# Canonical energy fluctuation and heat capacity

**Student:** The claim is that the variance of the energy equals $k_BT^2C_V$. But a variance describes a system left alone, and a heat capacity describes what happens when I change its temperature. Why should one determine the other?

**Lecturer:** Because both come from the second derivative of one function. We need three premises.

1. The volume $V$ and the particle number $N$ are fixed. The Hamiltonian $H$ is self-adjoint, does not depend on temperature, and has a discrete spectrum bounded below. Its eigenvalues $E_i$ are listed with multiplicity, and $E_0$ is the lowest.
2. The system is in the canonical state $\rho=e^{-\beta H}/Z$, where $Z=\mathrm{Tr}\,e^{-\beta H}$, $\beta=1/(k_BT)$, $T>0$, and $k_B$ is Boltzmann's constant.
3. The partition function $Z$ is finite for every $\beta>0$.

Averages are $\langle A\rangle=\mathrm{Tr}(\rho A)$. We define the mean energy, its variance and the heat capacity by

$$U=\langle H\rangle,\qquad \sigma_E^2=\langle (H-U)^2\rangle=\langle H^2\rangle-U^2,\qquad C_V=\left(\frac{\partial U}{\partial T}\right)_{V,N}.$$

**Student:** Stop there. Your $\rho$ commutes with $H$, so the state is stationary. What is fluctuating?

**Lecturer:** The outcome of an energy measurement, from one member of the ensemble to the next. In an eigenbasis of $H$ the matrix $\rho$ is diagonal, and state $i$ has the probability

$$p_i=\frac{e^{-\beta E_i}}{Z},\qquad Z=\sum_i e^{-\beta E_i}. \tag{1}$$

The quantity $\sigma_E^2$ is the variance of the energy in this distribution.

## The identity

**Lecturer:** By premise 1 the $E_i$ do not depend on $\beta$, so each derivative of a term in $Z$ brings down a factor $-E_i$:

$$\frac{\partial Z}{\partial\beta}=-\sum_iE_ie^{-\beta E_i}=-ZU,\qquad \frac{\partial^2Z}{\partial\beta^2}=\sum_iE_i^2e^{-\beta E_i}=Z\langle H^2\rangle. \tag{2}$$

**Student:** You have differentiated an infinite sum term by term. What allows that?

**Lecturer:** Premise 3. Adding a constant $a$ to $H$ multiplies $Z$ by the smooth factor $e^{-\beta a}$ and leaves $p_i$, $\sigma_E^2$ and $C_V$ unchanged. For this argument we may therefore take all $E_i\ge0$. Choose any $\beta_0>0$. For $m=1,2$ the function $E^me^{-\beta_0E/2}$ has its maximum on $E\ge0$ at $E=2m/\beta_0$. Hence, for $\beta\ge\beta_0$,

$$E_i^me^{-\beta E_i}\le\left(\frac{2m}{e\beta_0}\right)^me^{-\beta_0E_i/2}.$$

The right side sums to a constant times $Z(\beta_0/2)$, which is finite. By the Weierstrass test the differentiated series converge uniformly. That justifies (2) and shows that the variance is finite.

The first relation in (2) says $U=-\partial\ln Z/\partial\beta$. Differentiating once more with the quotient rule gives

$$-\frac{\partial U}{\partial\beta}=\frac{\partial^2\ln Z}{\partial\beta^2}=\frac1Z\frac{\partial^2Z}{\partial\beta^2}-\left(\frac1Z\frac{\partial Z}{\partial\beta}\right)^2=\langle H^2\rangle-U^2. \tag{3}$$

Since $dT/d\beta=-k_BT^2$, the left side is $k_BT^2C_V$. Therefore

$$\boxed{\sigma_E^2=\left(\frac{\partial^2\ln Z}{\partial\beta^2}\right)_{V,N}=k_BT^2C_V.} \tag{4}$$

**Student:** I follow the algebra, but I still don't see why the spread should control the response.

**Lecturer:** Differentiate (1) directly: $\partial p_i/\partial\beta=-(E_i-U)p_i$. Warming moves probability from states below the mean to states above it, at a relative rate proportional to their distance from the mean. The resulting change of $U$ weights each state by that distance a second time, because the changes of the $p_i$ sum to zero. The average of the squared distance is the variance.

## Noncommuting operators

**Student:** This looks like a classical argument. Kinetic and potential energy do not commute. Where are the commutator terms?

**Lecturer:** We never split $H$ into parts. Its eigenvalues already contain the effect of the commutators, and changing $\beta$ rescales the whole exponent without changing the eigenvectors. Equation (4) is thus the quantum result, and we made no expansion in $\hbar$.

**Student:** Then if I add a term $-\lambda A$ to $H$, I should likewise get $\partial\langle A\rangle/\partial\lambda=\beta\langle(A-\langle A\rangle)^2\rangle$.

**Lecturer:** That does not follow, because your term can change the eigenvectors. Take $H=\Delta\tau_z-\lambda\tau_x$, with Pauli matrices $\tau_x,\tau_z$ and $\Delta>0$. Its square is $r^2$ times the unit matrix, where $r=\sqrt{\Delta^2+\lambda^2}$. The exponential series then gives $e^{-\beta H}=\cosh\beta r-(H/r)\sinh\beta r$, so

$$\langle\tau_x\rangle=\frac{\lambda}{r}\tanh\beta r,\qquad \left.\frac{\partial\langle\tau_x\rangle}{\partial\lambda}\right|_{\lambda=0}=\frac{\tanh\beta\Delta}{\Delta}<\beta.$$

At $\lambda=0$ the variance of $\tau_x$ is 1, so your rule would predict $\beta$. Here $\tau_x$ fails to commute with $H$. In (4) the observable is $H$ itself, and that difficulty cannot arise.

## Sign and size

**Student:** And the sign of $C_V$ comes for free?

**Lecturer:** It comes from the premises. Expand the square below and use $\sum_ip_i=1$ to verify that

$$k_BT^2C_V=\sigma_E^2=\frac12\sum_{i,j}p_ip_j(E_i-E_j)^2\ge0. \tag{5}$$

Every $p_i$ is positive, so $C_V>0$ as soon as $H$ has two different eigenvalues. The proof uses premise 2, so the inequality is a statement about the canonical heat capacity.

**Student:** Next you will say that the relative fluctuation falls as $N^{-1/2}$. I object twice. Nothing so far says how anything depends on $N$. And I can change $\sigma_E/U$ at will by moving the zero of energy.

**Lecturer:** Both objections hold. To remove the second, compare $\sigma_E$ with the thermal energy $U_{\rm th}=U-E_0$, which does not depend on the zero. To meet the first, we add a premise.

4. As $N\to\infty$ at fixed temperature and density, $U_{\rm th}/N\to u$ and $C_V/N\to c$, with $u$ and $c$ finite and positive.

Equation (4) now gives, to leading order in $N$,

$$\frac{\sigma_E}{U_{\rm th}}\simeq\frac{\sqrt{k_BT^2cN}}{uN}=\frac{T\sqrt{k_Bc}}{u}\,N^{-1/2}. \tag{6}$$

The absolute fluctuation grows as $N^{1/2}$ while the relative one falls as $N^{-1/2}$. Equations (4) and (5) need premises 1 to 3, and (6) needs premise 4 as well.

## A degenerate electron gas

**Student:** Show me that premise 4 holds for something, say the electrons in a metal.

**Lecturer:** Take as a model $N$ noninteracting electrons of mass $m_e$ and density $n=N/V$. A state of wavevector $\mathbf q$ has energy $\varepsilon=\hbar^2q^2/(2m_e)$, measured from the band bottom. We work in the thermodynamic limit, where sums over states become integrals.

There are two spin states per volume $(2\pi)^3/V$ of wavevector space, so the number of states below $\varepsilon$ is $V(2m_e\varepsilon/\hbar^2)^{3/2}/(3\pi^2)$. Setting this equal to $N$ gives the Fermi energy, and differentiating it gives the density of states:

$$\varepsilon_F=k_BT_F=\frac{\hbar^2(3\pi^2n)^{2/3}}{2m_e},\qquad g(\varepsilon)=\frac{3N}{2\varepsilon_F}\sqrt{\frac{\varepsilon}{\varepsilon_F}}. \tag{7}$$

**Student:** Then I don't need your identity. Each state is occupied independently, with the Fermi–Dirac probability $f=1/(e^{\beta\varepsilon-\alpha}+1)$, where $\alpha=\beta\mu$ and $\mu$ is the chemical potential. An occupation is 0 or 1, so its variance is $f(1-f)$. I multiply by $\varepsilon^2$ and add up.

**Lecturer:** Define

$$I_l=\int_0^\infty g(\varepsilon)\,\varepsilon^l f(1-f)\,d\varepsilon,\qquad l=0,1,2. \tag{8}$$

Your answer is $I_2$. But independent occupations let the particle number fluctuate, with variance $I_0$, and premise 1 fixes it. You have found the energy variance of the grand canonical ensemble.

We can still use $f$, through the equivalence of ensembles. For the ideal Fermi gas in the thermodynamic limit at $T>0$, the canonical $U/N$ and $C_V/N$ equal those obtained from $U=\int g\varepsilon f\,d\varepsilon$, provided $\alpha$ is adjusted at each temperature to keep $N=\int gf\,d\varepsilon$ fixed. From $df=f(1-f)(d\alpha-\varepsilon\,d\beta)$ we get

$$dN=I_0\,d\alpha-I_1\,d\beta,\qquad dU=I_1\,d\alpha-I_2\,d\beta.$$

The condition $dN=0$ requires $d\alpha/d\beta=I_1/I_0$. Inserting this into $dU$ and using (3) gives, to leading order in $N$,

$$\sigma_E^2=-\left(\frac{\partial U}{\partial\beta}\right)_{V,N}=I_2-\frac{I_1^2}{I_0}. \tag{9}$$

**Student:** Does that subtraction matter?

**Lecturer:** We can evaluate it for $T\ll T_F$. Let $J_l$ be the integrals (8) with $\varepsilon^l$ replaced by $(\varepsilon-\mu)^l$. Then $J_0=I_0$, $J_1=I_1-\mu I_0$ and $J_2=I_2-2\mu I_1+\mu^2I_0$. The terms in $\mu$ cancel in the combination (9), leaving $\sigma_E^2=J_2-J_1^2/J_0$. With $x=\beta(\varepsilon-\mu)$,

$$J_l=(k_BT)^{l+1}\int_{-\beta\mu}^\infty g(\mu+k_BTx)\,x^lw(x)\,dx,\qquad w(x)=\frac{1}{4\cosh^2(x/2)}.$$

As $T/T_F\to0$, the chemical potential tends to $\varepsilon_F$ and the lower limit tends to $-\infty$. Since $w$ decays exponentially, we obtain the leading terms by expanding $g$ about $\mu$.

We need three moments over the whole real line. Because $w=-df/dx$, its integral is 1. Because $w$ is even, its first moment vanishes. For $x>0$ it has the expansion $w=\sum_{s\ge1}(-1)^{s+1}s\,e^{-sx}$, so

$$\int_{-\infty}^\infty x^2w\,dx=4\sum_{s=1}^\infty\frac{(-1)^{s+1}}{s^2}=\frac{\pi^2}{3}.$$

Write $g_F=g(\varepsilon_F)$. By (7) the slope of $g$ there is $g_F/(2\varepsilon_F)$, and this slope supplies the leading term of $J_1$:

$$J_0\simeq g_Fk_BT,\qquad J_1\simeq\frac{\pi^2}{6}\frac{g_F}{\varepsilon_F}(k_BT)^3,\qquad J_2\simeq\frac{\pi^2}{3}g_F(k_BT)^3.$$

The ratio of $J_1^2/J_0$ to $J_2$ is $(\pi^2/12)(T/T_F)^2$, so $J_2$ alone gives the leading order. Introduce the number of states in an energy interval $k_BT$ at the Fermi level,

$$N_T=g_Fk_BT=\frac{3N}{2}\frac{T}{T_F}.$$

Then the variance and, by (4), the heat capacity are

$$\sigma_E^2\simeq\frac{\pi^2}{3}N_T(k_BT)^2,\qquad C_V\simeq\frac{\pi^2}{2}Nk_B\frac{T}{T_F}. \tag{10}$$

Your answer was $I_2=J_2+2\mu J_1+\mu^2J_0\simeq N_T\varepsilon_F^2$. Therefore

$$\frac{\sqrt{I_2}}{\sigma_E}\simeq\frac{\sqrt3}{\pi}\frac{T_F}{T}. \tag{11}$$

**Student:** So the subtraction removes my whole leading term. That term was the variance of the particle number, $N_T$, with each extra electron bringing an energy $\varepsilon_F$.

**Lecturer:** Yes. Now integrate the heat capacity in (10) from zero temperature. It is linear in $T$, so $U_{\rm th}\simeq C_VT/2$. Both $C_V$ and $U_{\rm th}$ are proportional to $N$ at fixed $n$ and $T$, which confirms premise 4 for this model. Equation (6) becomes

$$\frac{\sigma_E}{U_{\rm th}}\simeq2\sqrt{\frac{k_B}{C_V}}=\frac{2\sqrt2}{\pi}\sqrt{\frac{T_F}{T}}\,N^{-1/2}=\frac{2\sqrt3}{\pi}\,N_T^{-1/2}. \tag{12}$$

## Numerical illustration

**Student:** What does that give for the conduction electrons of aluminium at 2 K?

**Lecturer:** Represent them by this free-electron gas, with an assumed density of 1.8 × 10²³ cm⁻³. The results belong to the model with that density. Take a cube of side 1000 nm, in equilibrium with a heat bath and exchanging no electrons with it. Equations (7), (10) and (12) give:

| Quantity | Value |
|---|---|
| Electron number $N$ | 1.80 × 10¹¹ |
| Fermi energy $\varepsilon_F$ | 11.6 eV |
| Thermal scale $k_BT$ | 0.172 meV |
| Degeneracy ratio $T/T_F$ | 1.48 × 10⁻⁵ |
| States within $k_BT$, $N_T$ | 4.00 × 10⁶ |
| Heat capacity $C_V$ | 1.82 × 10⁻¹⁶ J/K |
| Thermal energy $U_{\rm th}$ | 1130 eV |
| Energy fluctuation $\sigma_E$ | 0.625 eV |
| Relative fluctuation $\sigma_E/U_{\rm th}$ | 5.51 × 10⁻⁴ |

The table shows $T\ll T_F$, as the expansion requires, and $N_T\gg1$.

**Student:** But $N^{-1/2}$ is 2.36 × 10⁻⁶. Your relative fluctuation is 234 times larger.

**Lecturer:** That factor is the coefficient $(2\sqrt2/\pi)\sqrt{T_F/T}$ in (12). The weight $f(1-f)$ confines the fluctuations to states within a few $k_BT$ of the Fermi level, so the size of the relative fluctuation is set by $N_T$. At fixed temperature and density $N_T$ is proportional to $N$, which preserves the exponent $-1/2$.

**Student:** And my sum over independent occupations?

**Lecturer:** It gives $\sqrt{I_2}$ = 2.33 × 10⁴ eV, which by (11) is 3.72 × 10⁴ times the canonical value. With the electron number fixed, the model's energy has the standard deviation $\sqrt{k_BT^2C_V}$ = 0.625 eV about a mean that lies 1130 eV above the ground state.

The gap between your $\sqrt{I_2}$ and the canonical $\sigma_E$ widens on cooling, because the first falls only as $T^{1/2}$ and the second as $T^{3/2}$. The plot shows these leading forms for $T\ll T_F$, from (10) and (11), together with $U_{\rm th}\propto T^2$, for the same cube of side 1000 nm at the same density. At the marked temperature of 2 K your spread exceeds the thermal energy itself, whereas $\sigma_E$ stays far below $U_{\rm th}$ over the whole range shown.

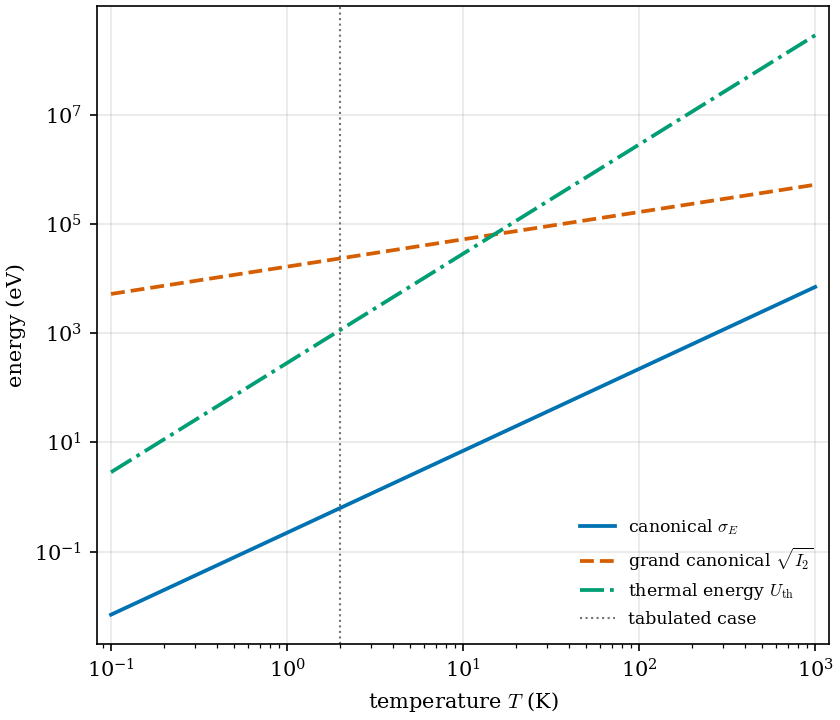

